# Appendix: The spin resonance as a spin exciton of a sign-changing gap

**Premises and conventions.** Electrons of a single band move on a square lattice of $N$ sites at temperature $T=0$. We set $\hbar$ and the lattice constant to 1, so that frequencies are energies. For $N\to\infty$ the sum $N^{-1}\sum_{\mathbf k}$ becomes $\int d^2k/(2\pi)^2$ over the Brillouin zone. The superconductor has the mean-field Hamiltonian

$$H=\sum_{\mathbf k\sigma}\xi_{\mathbf k}c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}+\sum_{\mathbf k}\Delta_{\mathbf k}\left(c^\dagger_{\mathbf k\uparrow}c^\dagger_{-\mathbf k\downarrow}+c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow}\right).$$

The smooth band energy $\xi_{\mathbf k}$ is measured from the chemical potential, and $\Delta_{\mathbf k}$ is a spin-singlet gap. Both are real and even in $\mathbf k$. We fix $\mathbf Q=(\pi,\pi)$, drop the index $\mathbf k$ where possible, and mark values at $\mathbf k+\mathbf Q$ by a prime.

The staggered magnetisation is $M=\sum_j e^{i\mathbf Q\cdot\mathbf r_j}m_j$, with $m_j=n_{j\uparrow}-n_{j\downarrow}$. A weak perturbation $-BM$ with $B\propto e^{-i\omega t}$ defines the susceptibility at $\mathbf Q$ through $\langle M\rangle/N=2\chi(\omega)B$. The susceptibility of $H$ alone is $\chi_0$. Real frequencies are taken non-negative.

## Problem 1. The pair-creation coherence factor

*Find the states that $M$ creates from the ground state, their weights, and $\chi_0(\omega)$.*

**Solution.** With the spinor $\Psi_{\mathbf k}=(c_{\mathbf k\uparrow},c^\dagger_{-\mathbf k\downarrow})^T$ and the Pauli matrices $\tau_i$, the Hamiltonian is, up to a constant,

$$H=\sum_{\mathbf k}\Psi^\dagger_{\mathbf k}\hat h\,\Psi_{\mathbf k},\qquad \hat h=\xi\tau_3+\Delta\tau_1 .$$

The eigenvalues of $\hat h$ are $\pm E$, with $E=\sqrt{\xi^2+\Delta^2}$, and the projectors on them are $P_\pm=(1\pm\hat h/E)/2$. The ground state has each lower level filled and each upper level empty.

In the spin-down part of $M$, anticommuting the two operators cancels the minus sign of $m_j$, so that

$$M=\sum_{\mathbf k}\Psi^\dagger_{\mathbf k+\mathbf Q}\Psi_{\mathbf k}.$$

Thus $M$ lifts a fermion from the lower level at $\mathbf k$ to the upper level at $\mathbf k+\mathbf Q$. This creates two quasiparticles with total momentum $\mathbf Q$ and total energy $\Omega=E+E'$. The squared matrix element is the squared overlap of the two eigenvectors. With $\mathrm{Tr}\,\tau_i\tau_j=2\delta_{ij}$ it is

$$C=\mathrm{Tr}\,(P'_+P_-)=\frac12\left(1-\frac{\xi\xi'+\Delta\Delta'}{EE'}\right).\tag{1}$$

In the Kubo formula each such state contributes $C[(\Omega-\omega-i0)^{-1}+(\Omega+\omega+i0)^{-1}]$ to $2N\chi_0$. Hence

$$\chi_0(\omega)=\int\frac{d^2k}{(2\pi)^2}\,\frac{C\,\Omega}{\Omega^2-(\omega+i0)^2},\tag{2}$$

$$\mathrm{Im}\,\chi_0(\omega)=\frac{\pi}{2}\int\frac{d^2k}{(2\pi)^2}\,C\,\delta(\omega-\Omega).\tag{3}$$

There is no absorption below the threshold

$$\omega_c=\min_{\mathbf k}\,(E+E').\tag{4}$$

## Problem 2. The sign rule at threshold

*A hot spot is a point with $\xi=\xi'=0$, where the Fermi line meets its copy shifted by $\mathbf Q$. Find $\omega_c$ and the coherence factor at threshold under three premises.*

- *(A) At each hot spot the velocities $\mathbf v=\nabla\xi$ and $\mathbf v'=\nabla\xi'$ are not parallel: $V=|v_xv'_y-v_yv'_x|>0$.*
- *(B) Near each hot spot $\Delta$ and $\Delta'$ are constant and nonzero.*
- *(C) The lowest value of $\Omega$ is reached at $g$ symmetry-related hot spots and nowhere else, with $\mathbf k$ and $\mathbf k+\mathbf Q$ counted separately.*

**Solution.** By (A), $\xi$ and $\xi'$ are local coordinates, with $d^2k=d\xi\,d\xi'/V$ at the hot spot. By (B), to second order in them,

$$\Omega\simeq|\Delta|+|\Delta'|+\frac{\xi^2}{2|\Delta|}+\frac{\xi'^2}{2|\Delta'|}.\tag{5}$$

Each hot spot is therefore a local minimum, and (C) gives

$$\omega_c=\min_{\text{hot spots}}\left(|\Delta|+|\Delta'|\right).$$

Write $(\xi,\Delta)=E(\cos\theta,\sin\theta)$. Equation (1) becomes $C=\sin^2[(\theta-\theta')/2]$. At a hot spot each angle is $\pi/2$ or $-\pi/2$, according to the sign of the gap, so the threshold value is

$$C_c=\frac{1-\mathrm{sgn}(\Delta\Delta')}{2}.\tag{6}$$

Under (A) to (C), the coherence factor is nonzero at threshold if and only if $\Delta\Delta'<0$.

For equal signs we may take both gaps positive, since a common sign drops out of (1). Then $\theta\simeq\pi/2-\xi/|\Delta|$, and $C$ vanishes quadratically:

$$C\simeq\frac14\left(\frac{\xi}{|\Delta|}-\frac{\xi'}{|\Delta'|}\right)^2.\tag{7}$$

## Problem 3. The onset of absorption

*Find $\mathrm{Im}\,\chi_0$ at $\omega=\omega_c+\epsilon$ for small $\epsilon>0$. Treat first $g$ equivalent quadratic minima of $\Omega$, near which $\Omega$ and $C$ are smooth, and then the hot spots of Problem 2.*

**Solution.** Around a quadratic minimum the contour $\Omega=\omega_c+\epsilon$ is, to leading order, an ellipse with both semi-axes proportional to $\sqrt\epsilon$. In two dimensions its area $A$ is therefore linear in $\epsilon$. The delta function in (3) yields $dA/d\epsilon$ times the average of $C$ on the contour. Corrections odd in the distance from the minimum cancel between opposite sides of the ellipse, so the first correction is of order $\epsilon$:

$$\mathrm{Im}\,\chi_0(\omega_c+\epsilon)=J+O(\epsilon),\qquad J=\frac{g\,C_c}{8\pi}\left.\frac{dA}{d\epsilon}\right|_{\epsilon=0}.\tag{8}$$

If $C_c>0$, the absorption jumps from zero to $J$ at $\omega_c$.

At a hot spot, (5) gives the contour

$$\xi=\sqrt{2|\Delta|\epsilon}\,\cos\varphi,\qquad \xi'=\sqrt{2|\Delta'|\epsilon}\,\sin\varphi,$$

which encloses the area $A=2\pi\epsilon\sqrt{|\Delta\Delta'|}/V$ in momentum space. For opposite signs $C_c=1$, and the jump equals

$$J_h=\frac{g\sqrt{|\Delta\Delta'|}}{4V}.\tag{9}$$

For equal signs $J=0$. The measure $d\xi\,d\xi'=\sqrt{|\Delta\Delta'|}\,d\epsilon\,d\varphi$ is uniform in $\varphi$, so the cross term of (7) averages to zero. The two squares give $(\epsilon/|\Delta|+\epsilon/|\Delta'|)/4$, and the absorption starts linearly:

$$\mathrm{Im}\,\chi_0(\omega_c+\epsilon)\simeq J_h\,\frac{\omega_c\,\epsilon}{4|\Delta\Delta'|}.\tag{10}$$

## Problem 4. The logarithm below threshold

*Show that $\chi_0$ rises with $\omega$ below $\omega_c$, and find its behaviour as $\omega\to\omega_c$.*

**Solution.** For $0\le\omega<\omega_c$ the denominator in (2) is positive and falls as $\omega$ grows, while $C\ge0$. Hence $\chi_0$ is real, positive and strictly increasing.

Let $W$ be the largest value of $\Omega$ in the zone. Equations (2) and (3) combine to the Kramers–Kronig relation

$$\chi_0(\omega)=\frac2\pi\int_{\omega_c}^{W}\frac{\nu\,\mathrm{Im}\,\chi_0(\nu)}{\nu^2-\omega^2}\,d\nu .$$

Split the absorption as $\mathrm{Im}\,\chi_0(\nu)=J+r(\nu)$. The constant part integrates to

$$\frac J\pi\ln\frac{W^2-\omega^2}{\omega_c^2-\omega^2}.$$

By (8), $r(\nu)=O(\nu-\omega_c)$. This zero cancels the zero of the denominator at $\omega=\omega_c$, so the integral over $r$ has a finite limit there. For $J>0$ we collect all finite terms in a constant energy $\Lambda$:

$$\chi_0(\omega)=\frac J\pi\ln\frac{\Lambda}{\omega_c-\omega}+o(1),\qquad\omega\to\omega_c^- .\tag{11}$$

The slope of the integral over $r$ grows at most logarithmically, so the leading slope is

$$\frac{d\chi_0}{d\omega}\simeq\frac{J}{\pi(\omega_c-\omega)}.\tag{12}$$

A jump in the imaginary part thus makes the real part diverge. For the linear onset (10) the logarithm is absent and $\chi_0(\omega_c)$ is finite.

## Problem 5. The bound state

*Add the repulsion $U\sum_jn_{j\uparrow}n_{j\downarrow}$, with $U>0$, in the random-phase approximation (RPA). Regard $\xi$ and $\Delta$ as already including all equilibrium mean fields, and hold them fixed. For which $U$ does $\chi$ have a pole between zero and $\omega_c$? Find its position, weight and spin.*

**Solution.** Use

$$n_{j\uparrow}n_{j\downarrow}=\tfrac14\left[(n_{j\uparrow}+n_{j\downarrow})^2-m_j^2\right].$$

A spin rotation by $\pi$ about the $x$ axis reverses $M$ but leaves the density and the singlet pair amplitude unchanged, so neither responds linearly to $B$. The RPA replaces the remaining term $-Um_j^2/4$ by $-U\langle m_j\rangle m_j/2$. The quasiparticles then respond through $\chi_0$ to the field $B+U\langle M\rangle/(2N)$. Solving for $\langle M\rangle$ gives

$$\chi(\omega)=\frac{\chi_0(\omega)}{1-U\chi_0(\omega)}.\tag{13}$$

A pole at $\omega_s$ requires $\chi_0(\omega_s)=1/U$. Define $U_c=1/\chi_0(0)$. For $J>0$, Problem 4 shows that $\chi_0$ passes once through each value between $1/U_c$ and infinity. **There is therefore one pole with $0<\omega_s<\omega_c$ for every $U$ in the range $0<U<U_c$.**

At $U=U_c$ the pole reaches zero frequency. On the imaginary axis, $\omega=i\gamma$, expression (2) falls from $1/U_c$ to zero as $\gamma$ grows. For $U>U_c$ there is consequently a pole with $\gamma>0$. It describes a staggered magnetisation growing as $e^{\gamma t}$, so the nonmagnetic state is unstable.

For $U\to0$ the pole approaches the threshold, and (11) gives the binding energy

$$\omega_c-\omega_s\simeq\Lambda\exp\left(-\frac{\pi}{UJ}\right).\tag{14}$$

Since $\mathrm{Im}\,\chi_0=0$ at $\omega_s$, the pole is undamped in the RPA. Expanding the denominator of (13) gives $\chi\simeq Z/(\omega_s-\omega-i0)$, so that below threshold

$$\mathrm{Im}\,\chi=\pi Z\,\delta(\omega-\omega_s),\qquad Z=\left[U^2\,\frac{d\chi_0}{d\omega}\right]^{-1}_{\omega=\omega_s}.\tag{15}$$

By (12), the weight at weak coupling is $Z\simeq\pi(\omega_c-\omega_s)/(U^2J)$, which vanishes together with the binding energy.

The ground state is a singlet and $M$ is a component of a vector in spin space, so the state it creates has spin 1. The pole is a triplet bound state of two quasiparticles below their continuum: a spin exciton.

Under premises (A) to (C), with equal signs of $\Delta$ and $\Delta'$ at the hot spots, the absorption has the linear onset (10) and $\chi_0(\omega_c)$ is finite. A pole between zero and $\omega_c$ then requires $1/\chi_0(\omega_c)<U<1/\chi_0(0)$, and an arbitrarily weak repulsion does not bind.

## Problem 6. A hot-spot model in closed form

*Let $|\Delta|=|\Delta'|=\Delta_h$, so that $\omega_c=2\Delta_h$. Define a model by keeping the gaps and the Jacobian $V$ constant for all real $\xi$ and $\xi'$. Write $\chi_0^-$ for the response with $\Delta'=-\Delta$ and $\chi_0^+$ for that with $\Delta'=\Delta$. The static integrand $C/\Omega$ is not integrable over the infinite plane, so keep $\chi_0^-(0)=1/U_c$ as a parameter. Find both responses below threshold from convergent differences.*

**Solution.** Substitute $\xi=\Delta_h\sinh(p+q)$ and $\xi'=\Delta_h\sinh(p-q)$. The addition theorems give

$$\Omega=2\Delta_h\cosh p\cosh q,\qquad d\xi\,d\xi'=2EE'\,dp\,dq,$$

$$EE'C^-=\Delta_h^2\cosh^2q,\qquad EE'C^+=\Delta_h^2\sinh^2q .$$

With $x=\omega/2\Delta_h<1$ and $J_h$ from (9), equation (2) yields

$$\chi_0^--\frac1{U_c}=\frac{J_h}{\pi^2}\iint\frac{x^2\cosh q\;dp\,dq}{\cosh p\,(\cosh^2p\cosh^2q-x^2)},$$

$$\chi_0^--\chi_0^+=\frac{J_h}{\pi^2}\iint\frac{\cosh p\cosh q\;dp\,dq}{\cosh^2p\cosh^2q-x^2}.$$

Both integrands are even in $p$ and in $q$. In one quadrant put $\sin\phi=1/\cosh p$ and $\sin\psi=1/\cosh q$, so that $dp\,dq=d\phi\,d\psi/(\sin\phi\sin\psi)$. The two right-hand sides become

$$\frac{4J_h}{\pi^2}\int_0^{\pi/2}\!d\phi\int_0^{\pi/2}\!d\psi\,\frac{f(\phi)}{1-x^2\sin^2\phi\,\sin^2\psi},$$

with $f=x^2\sin^2\phi$ in the first and $f=1$ in the second. The integral over $\psi$ gives $\pi f/(2\sqrt{1-x^2\sin^2\phi})$. In terms of the complete elliptic integrals of modulus $x$,

$$\mathcal K(x)=\int_0^{\pi/2}\frac{d\phi}{\sqrt{1-x^2\sin^2\phi}},\qquad \mathcal E(x)=\int_0^{\pi/2}\sqrt{1-x^2\sin^2\phi}\;d\phi,$$

the responses are

$$\chi_0^-=\frac1{U_c}+\frac{2J_h}{\pi}\left[\mathcal K(x)-\mathcal E(x)\right],\qquad \chi_0^+=\frac1{U_c}-\frac{2J_h}{\pi}\,\mathcal E(x).\tag{16}$$

For the sign-changing gap the pole lies at $x_s=\omega_s/2\Delta_h$, where

$$\frac1U-\frac1{U_c}=\frac{2J_h}{\pi}\left[\mathcal K(x_s)-\mathcal E(x_s)\right].\tag{17}$$

The identity $d(\mathcal K-\mathcal E)/dx=x\mathcal E/(1-x^2)$ turns (15) into

$$Z=\frac{\pi\Delta_h\,(1-x_s^2)}{J_hU^2\,x_s\,\mathcal E(x_s)}.\tag{18}$$

As $x\to1$, $\mathcal E\to1$ and $\mathcal K\simeq\frac12\ln[8/(1-x)]$. This reproduces (11) with $J=J_h$ and fixes $\Lambda$, so that (14) reads

$$2\Delta_h-\omega_s\simeq16\,\Delta_h\exp\left[-2-\frac{\pi}{J_h}\left(\frac1U-\frac1{U_c}\right)\right].\tag{19}$$

For the sign-preserving gap, $\mathcal E\ge1$ implies $\chi_0^+<1/U_c$ up to the threshold. In this model, no repulsion in the range $0<U<U_c$ produces a pole below threshold without the sign change.

## Problem 7. A d-wave gap on the lattice

*Take*

$$\xi=-2t(\cos k_x+\cos k_y)+4t_2\cos k_x\cos k_y-\mu,\qquad \Delta=\frac{\Delta_0}{2}(\cos k_x-\cos k_y),$$

*with positive $t$, $t_2$ and $\Delta_0$. Define $u_h=-\mu/(4t_2)$ and $\eta=\Delta_0^2/(32t_2^2)$, and assume $\eta<u_h<1$. Find the hot-spot parameters. This gap does not obey premise (B), so find the threshold and the jump directly from (4) and (8).*

**Solution.** Introduce $s=(\cos k_x+\cos k_y)/2$ and $u=-\cos k_x\cos k_y$. The shift by $\mathbf Q$ reverses both cosines. Hence $\Delta'=-\Delta$ throughout the zone, and

$$\xi=b+a,\qquad \xi'=b-a,\qquad \Delta^2=\Delta_0^2(u+s^2),$$

where $a=-4ts$ and $b=-4t_2(u-u_h)$. On the line $s=0$ the Jacobian is $|\partial(s,u)/\partial(k_x,k_y)|=\sqrt u\,(1-u)$.

The hot spots have $s=0$ and $u=u_h$, that is, $\cos k_x=-\cos k_y=\pm\sqrt{u_h}$. There are $g=8$ of them. With $|\partial(\xi,\xi')/\partial(s,u)|=32\,t\,t_2$ and (9),

$$\Delta_h=\Delta_0\sqrt{u_h},\qquad V=32\,t\,t_2\sqrt{u_h}\,(1-u_h),\qquad J_h=\frac{2\Delta_h}{V}.\tag{20}$$

To find the threshold, note that $E$ and $E'$ are the lengths of the vectors $(b+a,\Delta)$ and $(b-a,\Delta)$. The triangle inequality gives $\Omega\ge2\sqrt{b^2+\Delta^2}$, with equality at $s=0$. Completing the square in $u$ gives

$$b^2+\Delta^2=E_*^2+16t_2^2(u-u_*)^2+\Delta_0^2s^2,$$

with $u_*=u_h-\eta$ and $E_*^2=\Delta_0^2(u_h-\eta/2)$. The lowest value of $\Omega$ is therefore reached at the eight points with $s=0$ and $u=u_*$. There $\xi=\xi'$ and $\Delta'=-\Delta$, so (1) reduces to $\Delta^2/E_*^2$:

$$\omega_c=2E_*=2\Delta_0\sqrt{u_h-\eta/2},\qquad C_c=\frac{u_h-\eta}{u_h-\eta/2}.\tag{21}$$

The variation of the gap lowers the threshold below $2\Delta_h$. The threshold stays positive, although $|\Delta|+|\Delta'|$ vanishes on the zone diagonals.

To second order in $a$,

$$\Omega\simeq2\sqrt{b^2+\Delta^2}+\frac{a^2\Delta^2}{(b^2+\Delta^2)^{3/2}}.$$

Near each minimum this becomes

$$\Omega-\omega_c\simeq\frac{16t_2^2(u-u_*)^2+(\Delta_0^2+16t^2C_c)\,s^2}{E_*}.$$

Dividing the area of this ellipse in the $(s,u)$ plane by the Jacobian and inserting it in (8) gives

$$J=\frac{C_cE_*}{4t_2\sqrt{u_*}\,(1-u_*)\sqrt{\Delta_0^2+16t^2C_c}}.\tag{22}$$

Since $J>0$, Problems 4 and 5 apply, and the lattice model has a spin exciton for every repulsion between zero and its own $1/\chi_0(0)$. For $\Delta_0\to0$ at fixed band parameters, $\omega_c/2\Delta_h$ and $J/J_h$ both tend to 1.

Replacing $\Delta_{\mathbf k}$ by $|\Delta_{\mathbf k}|$ leaves each quasiparticle energy unchanged. At the minima it gives $\xi=\xi'$ and $\Delta=\Delta'$, hence $C_c=0$. The jump and the logarithm disappear, so they result from the sign of the gap.

## Problem 8. The resonance of a model cuprate plane

*Take the band and gap of Problem 7 as a model for one plane of a cuprate superconductor such as YBa₂Cu₃O₇. Assume $t$ = 250 meV, $t_2$ = 75 meV, $\mu$ = −225 meV and $\Delta_0$ = 30 meV. Describe the response by the hot-spot model of Problem 6, with an assumed $U_c$ = 0.8 eV, and assume a resonance at $\omega_s$ = 41 meV. Since these parameters are assumed, the results are the model's and not the compound's.*

*(a) Find the threshold and the jump, and compare them with the lattice values. (b) Find the repulsion that places the exciton at $\omega_s$, with its binding energy and weight. (c) Follow the pole as $U$ changes. (d) Remove the sign change.*

**Solution.** (a) The band parameters give $u_h$ = 0.750, and $\eta$ = 0.00500, so that $\eta<u_h<1$ holds. From (20), $\Delta_h$ = 25.98 meV and $V$ = 0.130 eV². The hot-spot model has the threshold $2\Delta_h$ = 51.96 meV and the jump $J_h$ = 0.400 eV⁻¹.

On the lattice, (21) and (22) give $\omega_c$ = 51.87 meV, $C_c$ = 0.9967 and $J$ = 0.392 eV⁻¹. The lattice threshold is lower than the hot-spot value by 0.17 %, and the lattice jump is lower by 2.0 %.

(b) The resonance lies below the threshold of the hot-spot model, at $x_s$ = 0.789, with a binding energy $2\Delta_h-\omega_s$ = 11.0 meV. The elliptic integrals are $\mathcal K(x_s)$ = 1.975 and $\mathcal E(x_s)$ = 1.286. Equation (17) gives $1/U-1/U_c$ = 0.175 eV⁻¹, a difference that does not depend on the assumed $U_c$.

The required repulsion is $U$ = 0.702 eV, or $U/U_c$ = 0.877, inside the stable range. By (18), the line $\pi Z\,\delta(\omega-\omega_s)$ has the dimensionless weight $Z$ = 0.154.

(c) Solving (17) for other couplings gives the following binding energies and weights.

| $U/U_c$ | $2\Delta_h-\omega_s$ from (17), meV | Asymptote (19), meV | $Z$ from (18) |
|---|---|---|---|
| 0.5 | 0.00306 | 0.00307 | 1.50 × 10⁻⁴ |
| 0.7 | 0.804 | 0.837 | 0.0195 |
| 0.8 | 4.19 | 4.83 | 0.0732 |
| 0.95 | 24.0 | 33.6 | 0.321 |

The binding energy and the weight both grow from row to row. In the first row the asymptote agrees with the root of (17) to better than 1 %.

(d) Keep the band, the gap magnitude and the repulsion found in (b), but set $\Delta'=\Delta$. The threshold is unchanged. By (16), the largest value of $U\chi_0^+$ up to the threshold is $U(1/U_c-2J_h/\pi)$ = 0.698. This is less than 1, so the denominator of (13) has no zero there. With the sign change the model has a spin exciton at 41 meV, and without it the same quasiparticle spectrum and the same repulsion give no bound state below the continuum.

A logarithmic rise toward the threshold carries $\chi_0^-$ through the line $1/U$ = 1.43 eV⁻¹, and the crossing is the exciton at $\omega_s$ = 41 meV. The curves are the two responses (16) up to just below $2\Delta_h$ = 51.96 meV, for $J_h$ = 0.400 eV⁻¹ and $U_c$ = 0.8 eV. Without the sign change, $\chi_0^+$ rises only to 0.995 eV⁻¹ and never meets the line.

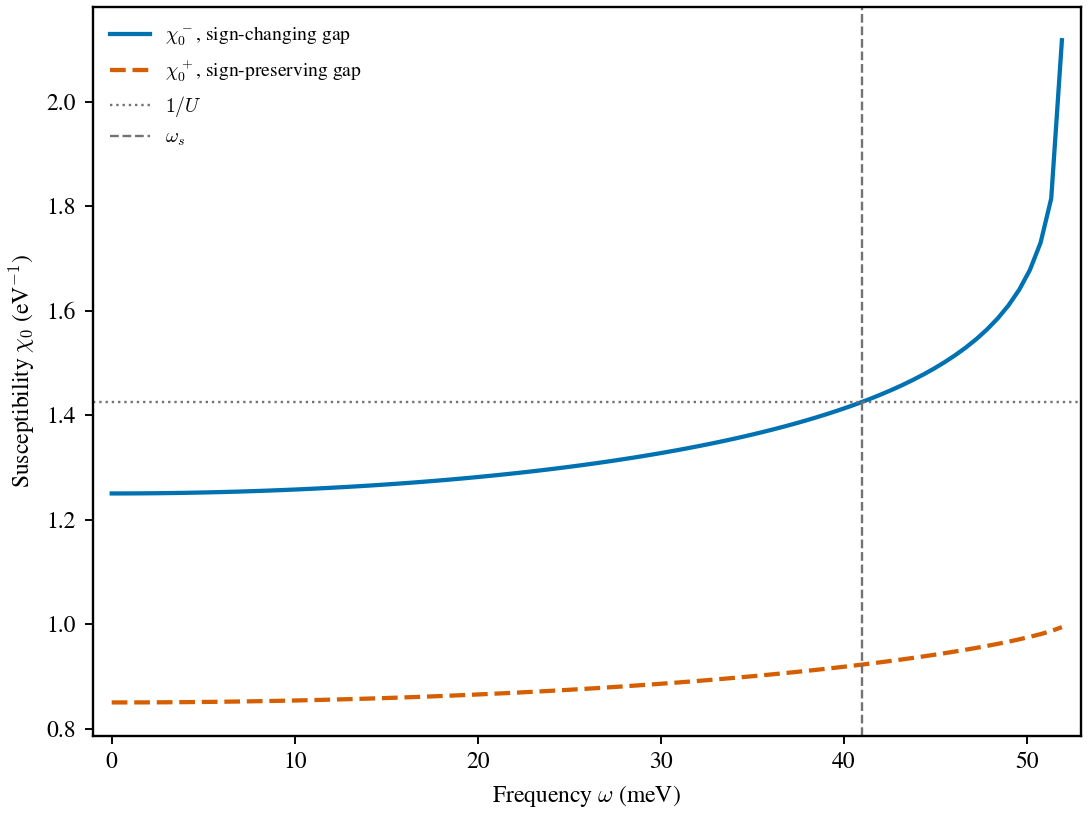

